Response of a donor's Breit–Rabi gap

QUESTION

In a model donor, an electron (spin 1/2) is coupled to a nucleus of spin I = 7/2. The model takes an assumed hyperfine constant A/h = 100 MHz and assumed factors g_e = 2 and g_n = 0.7. The field is B = 0.05 T. Consider the two levels with total projection m = −2 and call their separation G. Does G rise or fall, and by how much, under each of these changes, made one at a time from the same starting point?

1. B is raised to 0.051 T.
2. A is lowered by 1 percent.
3. The pair with m = −1 is used instead.
4. The field is switched off.
5. The nuclear spin is replaced by 5/2, with A, g_n and m kept.

THE LEVELS

Spin operators are dimensionless, and A, g_e and g_n are positive. The Hamiltonian is

H = g_e μ_B B S_z − g_n μ_N B I_z + A S·I

It contains an isotropic hyperfine coupling and no quadrupole term. Since S·I = S_z I_z + (S₊I₋ + S₋I₊)/2, H conserves m = m_S + m_I. For |m| < I + 1/2, two product states share each m: |↑, m − 1/2⟩ and |↓, m + 1/2⟩. Define

D = (g_e μ_B + g_n μ_N) B

In this pair of states:

• the mean of the diagonal elements is −A/4 − g_n μ_N B m;
• their difference, ↑ minus ↓, is D + Am;
• the off-diagonal element is (A/2) √((I + 1/2)² − m²).

Diagonalising the 2 × 2 block gives

E±(m) = −A/4 − g_n μ_N B m ± G/2
G = √((D + Am)² + A²((I + 1/2)² − m²))

Expanding the squares gives a second form:

G² = D² + 2mAD + A²(I + 1/2)²

The stretched states m = ±(I + 1/2) have one product state each, so they have one level each:

E = AI/2 ± (g_e μ_B/2 − g_n μ_N I) B

PREDICTION BY REASONING

Read G as the hypotenuse of a right triangle. One side is D + Am, the other is A√((I + 1/2)² − m²). At the starting point D/A = 14.0, so for m = −2 the first side, D + Am, is positive.

1. Field up: G rises. The first side grows and the second stays fixed. The slope is ∂G/∂D = (D + Am)/G, which lies between 0 and 1 here, so G gains less than D does. The slope times the change of D predicts a rise of 26.90 MHz in G/h.

2. Coupling down: G rises. The first side grows because m is negative, while the second shrinks, so the slope has to decide:

∂G/∂A = (mD + A(I + 1/2)²)/G

For m = −2 and I = 7/2 the numerator divided by A is 16 − 2D/A. It is negative when D/A > 8, which holds here and continues to hold as A decreases. The slope predicts a rise of 0.96 MHz in G/h.

3. From m = −2 to m = −1: G rises. The second form shows that G² gains 2AD. The new gap G′ exceeds G, so the gain G′ − G = 2AD/(G′ + G) is less than AD/G, or 112.09 MHz in frequency.

4. Field off: G falls, but not steadily. As D decreases, G shrinks until D/A = 2, where the first side vanishes and G = A√12. Below that point G grows again and ends at A(I + 1/2). The net change is a fall because G² − A²(I + 1/2)² = D² + 2mAD is positive at the starting point, where D/A > 4.

5. Smaller nuclear spin: G falls. (I + 1/2)² drops from 16 to 9, so G² loses 7A². The fall is 7A²/(G + G′). Since G′ is now smaller than G, it exceeds 7A²/(2G), or 28.02 MHz in frequency.

CALCULATION

The starting gap is G/h = 1248.90 MHz. Inserting each change into the full formula gives the following; differences are taken before rounding.

1. B = 0.051 T: G/h = 1275.82 MHz, a rise of 26.92 MHz.
2. A lowered by 1 percent: G/h = 1249.86 MHz, a rise of 0.97 MHz.
3. m = −1: G/h = 1356.36 MHz, a rise of 107.47 MHz.
4. B = 0: G/h = 400.00 MHz, a fall of 848.90 MHz. On the way down the gap passes its minimum of 346.41 MHz at B = 0.00714 T.
5. I = 5/2: G/h = 1220.55 MHz, a fall of 28.35 MHz.

All five signs agree with the reasoning. The slope estimates for changes 1 and 2 agree with the full differences to within 1 percent, and the results for changes 3 and 5 respect their bounds.

The gap for I = 7/2 and m = −2 first dips and then climbs as the field grows; at the starting field it lies below the gap for m = −1 and above the gap for I = 5/2. The curves show G/h against B for these three cases, with A/h = 100 MHz, g_e = 2 and g_n = 0.7 held fixed.

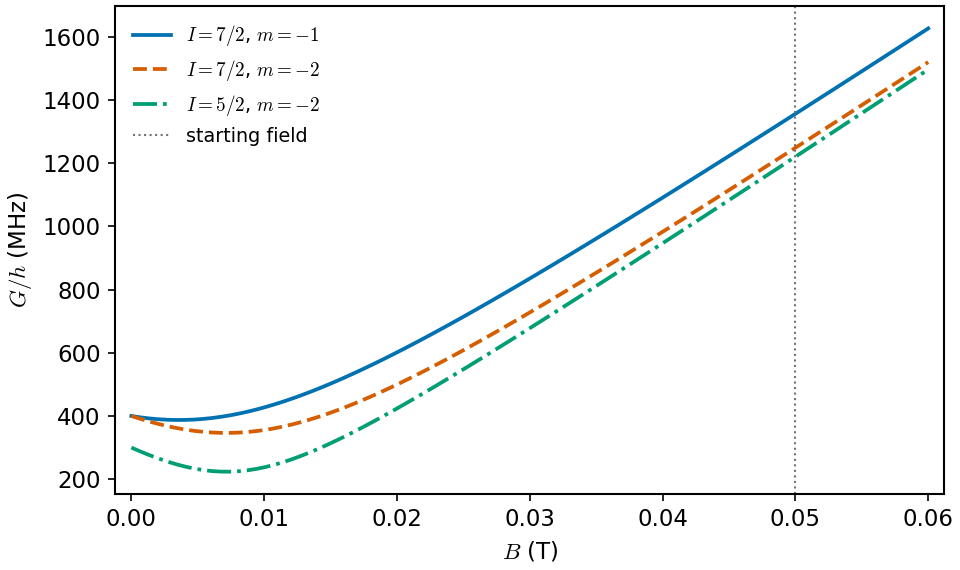

The sign of the response to a small change of A depends on the field. For m = −2 and I = 7/2 it reverses at D/A = 8, which is B = 0.0286 T in this model. Below that field, lowering A slightly lowers the gap; above it, lowering A raises the gap.